# Nuclear recoil and the rotational g factor of a LiH model

Nuclear velocity perturbation theory assumes that the nuclei do not recoil when the electrons take up momentum. We locate this assumption, drop it, and calculate the change in a rotational g factor. Try each prediction before reading on.

## 1. Where the assumption enters

Write a stationary state as $\Psi=\chi(R)\Phi_R(r)$, with $\Phi$ normalised over the electronic coordinates $r$ at every nuclear configuration $R$. Let $m$ be the electron mass, $M$ the nuclear mass, and $\nabla$ the nuclear gradient. The electronic equation of the exact factorisation is

$$(H_{\rm BO}+U_{\rm en})\Phi=\epsilon\,\Phi,$$

$$U_{\rm en}=\frac{(-i\hbar\nabla-A)^2}{2M}+\frac1M\left(\frac{-i\hbar\nabla\chi}{\chi}+A\right)\cdot(-i\hbar\nabla-A),$$

with $A=\langle\Phi|-i\hbar\nabla\Phi\rangle$. The nuclear factor obeys $[(-i\hbar\nabla+A)^2/2M+\epsilon]\chi=E\chi$.

Take the Born–Oppenheimer Hamiltonian $H_{\rm BO}$ to be real and spin-free, with real eigenstates $\phi_k$, energies $E_k$, and a gap above a nondegenerate ground state $\phi_0$. Put $\chi=|\chi|e^{iS/\hbar}$ and $\mu=\sqrt{m/M}$. Let $\mu\to0$ at fixed nuclear kinetic energy, with $\nabla|\chi|/|\chi|$ and $\nabla\Phi$ bounded. The velocity $v=\nabla S/M$ is then of order $\mu$, while $1/M$ is of order $\mu^2$. Choose the phase so that $\Phi\to\phi_0$, which makes $A$ vanish at order zero.

> **Predict.** Which part of $U_{\rm en}$ survives at order $\mu$?

It is $-i\hbar v\cdot\nabla$. With $d_{k0}=\langle\phi_k|\nabla\phi_0\rangle$, first-order perturbation theory gives

$$\Phi=\phi_0+i\eta+O(\mu^2),\qquad \eta=\hbar\sum_{k\ne0}\frac{v\cdot d_{k0}}{E_k-E_0}\,\phi_k. \tag{1}$$

The surface $\epsilon$ equals $E_0$ at order zero and has no term of order $\mu$, because $d_{00}=0$. The diagonal correction $\hbar^2\langle\nabla\phi_0|\nabla\phi_0\rangle/2M$ is among the terms of order $\mu^2$.

The imaginary part gives electron $n$ the current $j_n=(\hbar/m)(\phi_0\nabla_n\eta-\eta\nabla_n\phi_0)$, where $\nabla_n$ acts on that electron. Since $(H_{\rm BO}-E_0)\eta=\hbar v\cdot\nabla\phi_0$,

$$\sum_n\nabla_n\cdot j_n=-\frac2\hbar\,\phi_0(H_{\rm BO}-E_0)\eta=-v\cdot\nabla\phi_0^2.$$

This is the continuity equation for a density carried along by nuclei of velocity $v$.

The assumption entered when we discarded the $A$ added to the nuclear momentum and the squared operator in $U_{\rm en}$. For a rotor these two omissions combine into one term.

## 2. Isolate the recoil

Let the nuclei form a rigid rotor of moment of inertia $I$, turning in a plane about a fixed axis through their centre of mass. The angle $\theta$ replaces $R$, and $I$ replaces $M$. With $L$ the electronic angular momentum about that axis, $H_{\rm BO}=e^{-i\theta L/\hbar}H_0e^{i\theta L/\hbar}$, where $H_0$ is its value at $\theta=0$.

A state of total angular momentum $J$, an integer multiple of $\hbar$, has $\chi\propto e^{iJ\theta/\hbar}$ and $\Phi=e^{-i\theta L/\hbar}u$, with $u$ independent of $\theta$. Thus $-i\hbar\partial_\theta$ acts on $\Phi$ as $-L$. Writing $\lambda=\langle L\rangle$, we have $A=-\lambda$ and

$$U_{\rm en}=\frac{(L-\lambda)^2}{2I}-\frac{(J-\lambda)(L-\lambda)}{I}.$$

> **Predict.** The nuclear equation gives $E=\epsilon+(J-\lambda)^2/2I$. What becomes of $\lambda$ when this kinetic energy is added to $U_{\rm en}$?

It cancels, because the sum is the square $(J-L)^2/2I$. With $\Omega_0=J/I$,

$$\left[H_0+\frac{J^2}{2I}-\Omega_0L+\frac{L^2}{2I}\right]u=Eu. \tag{2}$$

The recoil term is $L^2/2I$. Without it, first order in $\Omega_0$ reproduces (1), with $v=\Omega_0$ and $d_{k0}=-i\langle\phi_k|L|\phi_0\rangle/\hbar$. The electrons then carry

$$\lambda=I_e\Omega_0,\qquad I_e=2\sum_{k\ne0}\frac{|\langle\phi_k|L|\phi_0\rangle|^2}{E_k-E_0},$$

which defines their moment of inertia $I_e$.

Let the rotor's charges $Z_\nu e$, with $e>0$, lie at distances $r_\nu$ from the axis, and put $Q=\sum_\nu Z_\nu r_\nu^2$. Their mean angular velocity is $(J-\lambda)/I$, so the magnetic moment is $eQ(J-\lambda)/2I-e\lambda/2m$. Define $g$ by equating the part linear in $J$ to $geJ/2m_p$, where $m_p$ is the proton mass:

$$g=m_p\left[\frac QI\left(1-\frac\lambda J\right)-\frac{\lambda}{mJ}\right]_{J\to0}. \tag{3}$$

Without recoil the nuclei turn at $\Omega_0$, and the factor $1-\lambda/J$ is replaced by 1. Hence

$$g_0=g_n+g_e,\qquad g_n=\frac{m_pQ}{I},\qquad g_e=-\frac{m_pI_e}{mI}.$$

We count $m_p$ as a nuclear mass, so both parts are of order $\mu^0$.

## 3. Restore the recoil

> **Predict.** The electrons add $I_e$ to the inertia. Is it enough to replace $I$ by $I+I_e$ in $g_0$?

To decide, treat $L^2/2I$ to first order in the ground state of $H_0-\Omega_0L$. Complex conjugation leaves $H_0$ unchanged and reverses $L$, so the variance of $L$ is even in $\Omega_0$. Write it as $V_0+\kappa\Omega_0^2+O(\Omega_0^4)$. Adding the squared mean gives $\langle L^2\rangle$, and through order $\Omega_0^2$,

$$E=E_0+\frac{J^2}{2I}-\frac12I_e\Omega_0^2+\frac{V_0+(I_e^2+\kappa)\Omega_0^2}{2I}.$$

The constant $V_0/2I$ is the diagonal correction. It is independent of $J$ and drops out of the next step.

Treat $J$ as a continuous parameter in (2). The Hellmann–Feynman theorem gives $dE/dJ=(J-\lambda)/I$, so

$$\frac\lambda J=\frac{I_e}{I}-\frac{I_e^2+\kappa}{I^2}.$$

Insert this in (3) and keep terms through $1/I^2$. Then $g=g_0+\delta g$, with

$$\boxed{\delta g=-\frac{I_e}{I}\,g_0+\frac{m_p\kappa}{mI^2}} \tag{4}$$

Replacing $I$ by $I+I_e$ yields the first term, the recoil against the mean electronic angular momentum. It misses the second, the recoil against the fluctuations of $L$. Both are of order $\mu^2$.

## 4. Evaluate it for a LiH model

Assume a point Li⁺ core and a proton, each of charge $+e$. The two remaining electrons form a noninteracting singlet pair in an isotropic harmonic well of frequency $\omega$. The well is fixed on the bond, at distance $b$ from the rotation axis.

The relative motion of the pair stays in its ground state and has zero angular momentum. The pair's centre of mass is an oscillator of mass $2m$, centred at $(b,0)$ in the plane of rotation.

> **Predict.** How does rotation change this oscillator's Gaussian ground state?

For $|\Omega_0|<\omega$, it shifts the Gaussian to a radial position $X$ and a tangential momentum $P$ without changing its width. The shifts make $P^2/4m+m\omega^2(X-b)^2-\Omega_0XP$ stationary:

$$P=2m\Omega_0X,\qquad X=\frac{b}{1-\Omega_0^2/\omega^2}.$$

Without recoil, therefore,

$$\lambda=XP=\frac{2mb^2\,\Omega_0}{(1-\Omega_0^2/\omega^2)^2},\qquad I_e=2mb^2. \tag{5}$$

Measure $x,y,p_x,p_y$ from the shifted centre. Then $L-XP=Xp_y+Px+(xp_y-yp_x)$, and the bracket annihilates the isotropic Gaussian. With $\langle p_y^2\rangle=m\hbar\omega$ and $\langle x^2\rangle=\hbar/4m\omega$, the variance is

$$m\hbar\omega b^2\,\frac{1+\Omega_0^2/\omega^2}{(1-\Omega_0^2/\omega^2)^2}=m\hbar\omega b^2\left(1+\frac{3\Omega_0^2}{\omega^2}+\dots\right).$$

So $\kappa=3\hbar I_e/2\omega$. With the rotational constant $B=\hbar^2/2I$, equation (4) becomes

$$\delta g=-\frac{I_e}{I}\,g_0-\frac{3B}{\hbar\omega}\,g_e.$$

Take masses of 7.015 amu for the core and 1.007 amu for the proton. Assume a bond length of 1.6 Å, an excitation energy $\hbar\omega$ of 4 eV, and a well centre at the fraction 0.9 of the bond from Li towards H. These give $b$ = 1.24 Å and $B$ = 0.927 meV. The results below belong to this model.

| Quantity | Value |
|---|---|
| Core and proton, $g_n$ | 0.8927 |
| Electron pair, $g_e$ | -1.3722 |
| Without recoil, $g_0$ | -0.4795 |
| Mean recoil, $-g_0I_e/I$ | 3.58 × 10⁻⁴ |
| Fluctuation recoil, $-3Bg_e/\hbar\omega$ | 9.54 × 10⁻⁴ |
| With recoil, $g_0+\delta g$ | -0.4781 |

Recoil reduces the magnitude of the negative g factor by 0.27 per cent. The fluctuation term is more than twice the mean term, so adding $I_e$ to the inertia captures less than a third of the correction.

The full correction $\delta g$ is compared with its mean and fluctuation terms as the well centre moves along the bond, at a fixed bond length of 1.6 Å and $\hbar\omega$ = 4 eV. The mean term changes sign with $g_0$, at the fraction 0.75 of the bond, while the fluctuation term keeps the sum positive over the whole range shown. For a well closer to Li than this, adding $I_e$ to the inertia gives even the wrong sign of the correction.

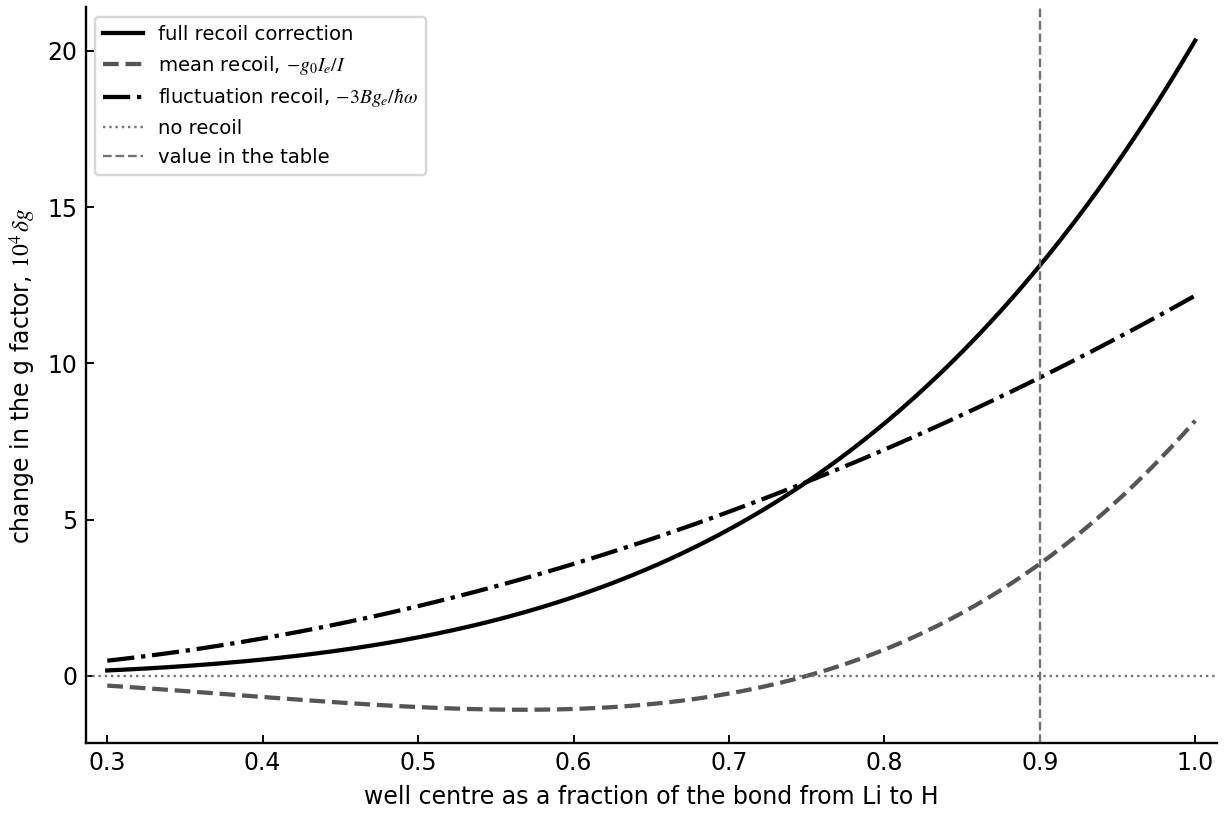

> **Predict.** At $J=\hbar$, which matters more: recoil, or the next power of the velocity?

Expanding (5) multiplies $g_e$ by $1+2\Omega_0^2/\omega^2$, and at this $J$ we have $\Omega_0/\omega=2B/\hbar\omega$. The resulting shift is −5.9 × 10⁻⁷, less than a thousandth of $\delta g$ in magnitude. At fixed $J$, the angular velocity $J/I$ is of order $\mu^2$, so this shift is of order $\mu^4$. For a rigid planar rotor with a fixed axis and a gapped, nondegenerate electronic ground state, the recoil correction (4) comes first in the mass expansion.